# Exchange integral and orbital exponent from the 1s2s terms of Li⁺

## 1. Data and unknowns

Two total energies of Li$^+$ in the configuration 1s2s are given, as a calculation with one common pair of orbitals would yield them. They are made for the exercise and rounded. The energy zero is the bare nucleus with both electrons at rest at infinity.

| Term | Total spin $S$ | Energy $E_S$ (eV) |
|---|---|---|
| singlet | 0 | -134.48 |
| triplet | 1 | -137.72 |

The error model belongs to the exercise. Each entry has its own error of standard deviation $\sigma=0.02$ eV, rounding included. Both share an offset of standard deviation $\sigma_c=0.05$ eV. The three errors have zero mean and are uncorrelated.

**Wanted:** the spin-independent energy $Q$, the exchange integral $J$ and the orbital exponent $\zeta$, with uncertainties.

**Premises.**

- The nucleus is a fixed point charge, $Z=3$. The Hamiltonian is nonrelativistic and spin-free.
- The spatial orbitals are real and orthonormal.
- The Hamiltonian is projected onto the states with each orbital singly occupied. This excludes 1s² and 2s².

Formulas use atomic units, $E_h=27.2114$ eV, with spins in units of $\hbar$:

$$H=\sum_i h(i)+\sum_{i<j}\frac1{r_{ij}},\qquad h=-\tfrac12\nabla^2-\frac Zr .$$

## 2. Dirac's identity

Let $P_{ij}$ interchange spins $i$ and $j$. The three triplet functions of the pair are symmetric, so $P_{ij}=+1$ on them. The singlet is antisymmetric, so $P_{ij}=-1$.

From $(\mathbf s_i+\mathbf s_j)^2=\tfrac32+2\,\mathbf s_i\cdot\mathbf s_j$, the product $\mathbf s_i\cdot\mathbf s_j$ is $\tfrac14$ on the triplet and $-\tfrac34$ on the singlet. These four functions span the spin space of the pair. Hence

$$P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j. \tag{1}$$

## 3. The vector model

Take $N$ orbitals $\phi_i$ in fixed order, with spin projections $m_i=\pm\tfrac12$. They give $2^N$ determinants. From here on $\mathbf s_i$ is the spin attached to orbital $i$. Define

$$C_{ij}=\iint\frac{\phi_i^2(1)\,\phi_j^2(2)}{r_{12}}\,d^3r_1d^3r_2,\qquad J_{ij}=\iint\frac{\rho_{ij}(1)\,\rho_{ij}(2)}{r_{12}}\,d^3r_1d^3r_2,$$

$$\rho_{ij}=\phi_i\phi_j,\qquad Q=\sum_i\langle\phi_i|h|\phi_i\rangle+\sum_{i<j}C_{ij}.$$

With $\tilde\rho_{ij}(\mathbf k)=\int\rho_{ij}\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, the exchange integral is

$$J_{ij}=\frac1{2\pi^2}\int\frac{|\tilde\rho_{ij}|^2}{k^2}\,d^3k\ge0 .$$

The Slater–Condon rules give:

- The diagonal elements are $Q-\sum_{i<j}J_{ij}\,\delta_{m_im_j}$.
- Two determinants related by interchange of opposite spins $m_i$, $m_j$ are coupled by $-J_{ij}$.
- All other elements vanish, because they change the total spin projection or more than two spin orbitals.

The operator $P_{ij}$ has diagonal elements $\delta_{m_im_j}$ and the element 1 between those same two determinants. The projected Hamiltonian is therefore

$$H_{\rm eff}=Q-\sum_{i<j}J_{ij}P_{ij}=Q-\sum_{i<j}J_{ij}\left(\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j\right). \tag{2}$$

Sum (1) over the $N(N-1)/2$ pairs and use $\mathbf S^2=\tfrac34N+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$. On a state of total spin $S$,

$$\sum_{i<j}P_{ij}=\frac{N(N-1)}4+S(S+1)-\frac{3N}4=S(S+1)+\frac{N(N-4)}4 .$$

If all $J_{ij}$ equal $J$,

$$E_S=Q-J\left[S(S+1)+\frac{N(N-4)}4\right]. \tag{3}$$

Adjacent levels obey $E_{S-1}-E_S=2JS$, so for $J>0$ the highest spin lies lowest. For $N=3$ the quartet lies at $Q-3J$ and both doublets at $Q$. For $N=2$ there is a single pair, so (3) needs no equality condition:

$$E_0=Q+J,\qquad E_1=Q-J. \tag{4}$$

## 4. First inversion: $Q$ and $J$

Hats mark estimates. Equation (4) inverts to

$$\begin{pmatrix}\hat Q\\ \hat J\end{pmatrix}=A\begin{pmatrix}E_0\\E_1\end{pmatrix},\qquad A=\frac12\begin{pmatrix}1&1\\1&-1\end{pmatrix}.$$

An error vector $\mathbf e$ in the data becomes $A\mathbf e$. The data covariance $V=\langle\mathbf e\,\mathbf e^{T}\rangle$ thus becomes $AVA^{T}$:

$$V=\begin{pmatrix}\sigma^2+\sigma_c^2&\sigma_c^2\\ \sigma_c^2&\sigma^2+\sigma_c^2\end{pmatrix},\qquad AVA^{T}=\begin{pmatrix}\tfrac12\sigma^2+\sigma_c^2&0\\0&\tfrac12\sigma^2\end{pmatrix}. \tag{5}$$

The diagonal entries are $\sigma_Q^2$ and $\sigma_J^2$. The offset passes fully into $\hat Q$ and cancels in $\hat J$. The two estimates are uncorrelated. With one standard deviation quoted,

$$\hat Q=(-136.10\pm0.05)\ \text{eV},\qquad \hat J=(1.620\pm0.014)\ \text{eV}.$$

In the form $H_{\rm eff}=\bar E-2J\,\mathbf s_1\cdot\mathbf s_2$, the constant is the degeneracy-weighted mean $\bar E=Q-J/2=(E_0+3E_1)/4$. Its variance is $\sigma_Q^2+\sigma_J^2/4$, which gives $\bar E=(-136.91\pm0.05)$ eV. No orbital shape has entered so far.

## 5. Forward model for the exponent

Assume hydrogen-like 1s and 2s orbitals with a common exponent $\zeta$. With $x=\zeta r$, write $\phi_n=\sqrt{\zeta/4\pi}\,f_n(x)/r$, where

$$f_1=2x\,e^{-x},\qquad f_2=\frac{x(2-x)}{2\sqrt2}\,e^{-x/2}.$$

These are orthonormal for every $\zeta>0$. Their one-electron energies are $\zeta^2/(2n^2)-Z\zeta/n^2$.

For spherical densities, angular integration replaces $1/r_{12}$ by $1/\max(r_1,r_2)$. The 1s density then produces the potential $\zeta\,[1-(1+x)e^{-2x}]/x$, so

$$C_{12}=\zeta\int_0^\infty f_2^2\,\frac{1-(1+x)e^{-2x}}{x}\,dx=\frac{17}{81}\zeta .$$

For exchange, $\int_0^x f_1f_2\,dy=\tfrac{\sqrt2}{3}x^3e^{-3x/2}$. The regions $r_1>r_2$ and $r_1<r_2$ contribute equally:

$$J=\frac{2\zeta}{3}\int_0^\infty x^4(2-x)\,e^{-3x}\,dx=\frac{16}{729}\zeta. \tag{6}$$

Add the one-electron energies to $C_{12}$ and complete the square:

$$Q=\tfrac58\zeta^2-\tfrac54Z\zeta+\tfrac{17}{81}\zeta=Q_{\min}+\tfrac58(\zeta-\zeta_0)^2, \tag{7}$$

$$\zeta_0=Z-\tfrac45\cdot\tfrac{17}{81}=2.8321,\qquad Q_{\min}=-\tfrac58\zeta_0^2 .$$

Here $Q_{\min}$ amounts to -136.41 eV.

## 6. Second inversion: $\zeta$

**From $J$.** Equation (6) is linear, so the estimate and its standard deviation $u_J$ scale alike:

$$\zeta_J=\frac{729}{16}\hat J=2.713,\qquad u_J=\frac{729}{16}\sigma_J=0.024.$$

**From $Q$.** A real solution of (7) requires $\hat Q\ge Q_{\min}$. The data give $\hat Q-Q_{\min}=0.31$ eV, so there are two roots:

$$\zeta_\pm=\zeta_0\pm d,\qquad d=\sqrt{\tfrac85(\hat Q-Q_{\min})},$$

$$\zeta_-=2.697,\qquad \zeta_+=2.967.$$

Shift $\hat Q$ by $\delta Q$ and put $\epsilon=\delta Q/(\hat Q-Q_{\min})$. For $|\epsilon|<1$,

$$d\to d\sqrt{1+\epsilon}=d\left(1+\frac\epsilon2-\frac{\epsilon^2}8+\dots\right).$$

To first order, either root has the standard deviation

$$u_Q=\frac{d\,\sigma_Q}{2(\hat Q-Q_{\min})}=\frac{4\sigma_Q}{5d}=0.011. \tag{8}$$

The quadratic term is $|\epsilon|/4$ of the linear one, or 4.2 % at $\delta Q=\sigma_Q$. The factor $1/d$ in (8) makes this inversion ill-conditioned near the minimum of $Q$, whereas $u_J$ does not depend on $\zeta$.

**Choice of root.** By (5), the errors of $\zeta_J$ and $\zeta_\pm$ are uncorrelated to first order, so their variances add in the difference. Define

$$t_\pm=\frac{|\zeta_\pm-\zeta_J|}{\sqrt{u_J^2+u_Q^2}},$$

and accept a root if $t<3$. The data give $t_-=0.59$ and $t_+=9.7$. The singlet–triplet splitting selects $\zeta_-$.

Compared with the estimate $\hat Q=-136.10$ eV (horizontal line), the model energy $Q(\zeta)$ of (7) for $Z=3$ dips lower by only 0.31 eV, and the two cross at $\zeta_-=2.697$ and $\zeta_+=2.967$, on either side of the minimum. The vertical line marks $\zeta_J=2.713$, obtained from the splitting alone. It passes close to the left crossing and far from the right one.

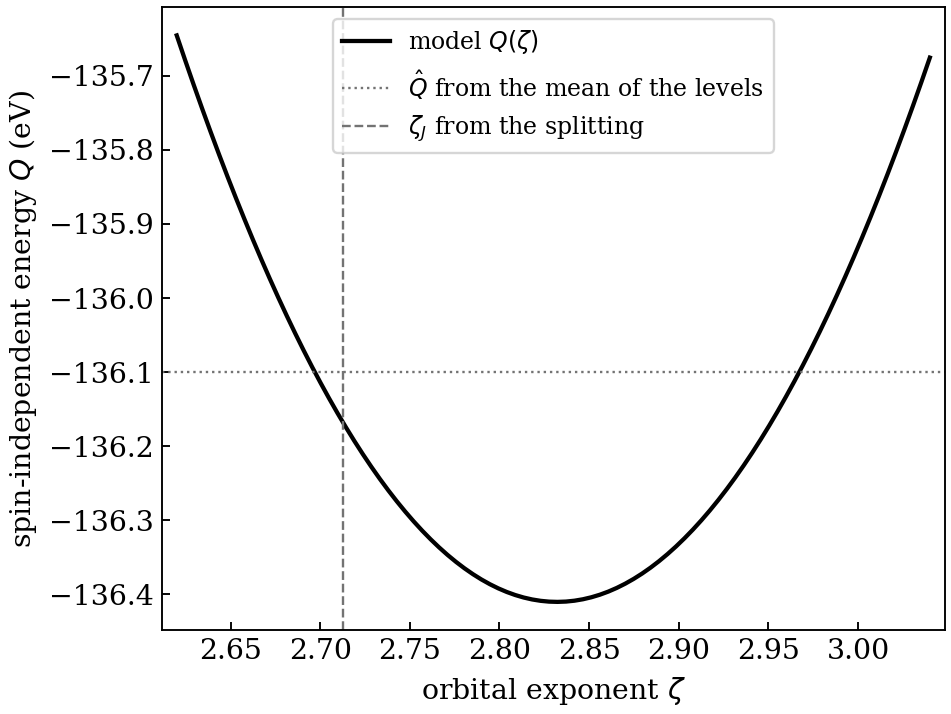

## 7. Combined estimate

The mean $\hat\zeta=w\zeta_J+(1-w)\zeta_-$ has the first-order variance $u^2=w^2u_J^2+(1-w)^2u_Q^2$. Setting its derivative with respect to $w$ to zero gives

$$w=\frac{u_Q^2}{u_J^2+u_Q^2}=0.19,\qquad \frac1{u^2}=\frac1{u_J^2}+\frac1{u_Q^2}.$$

The exponent of the assumed orbital model is

$$\hat\zeta=2.700\pm0.010.$$

Since $u_Q<u_J$, the mean of the two levels carries the larger weight once their splitting has fixed the root.

Inserting $\hat\zeta$ into (6), (7) and (4) returns $E_0=-134.50$ eV and $E_1=-137.73$ eV. Each differs from its datum by less than the standard deviation of one entry, $\sqrt{\sigma^2+\sigma_c^2}=0.054$ eV.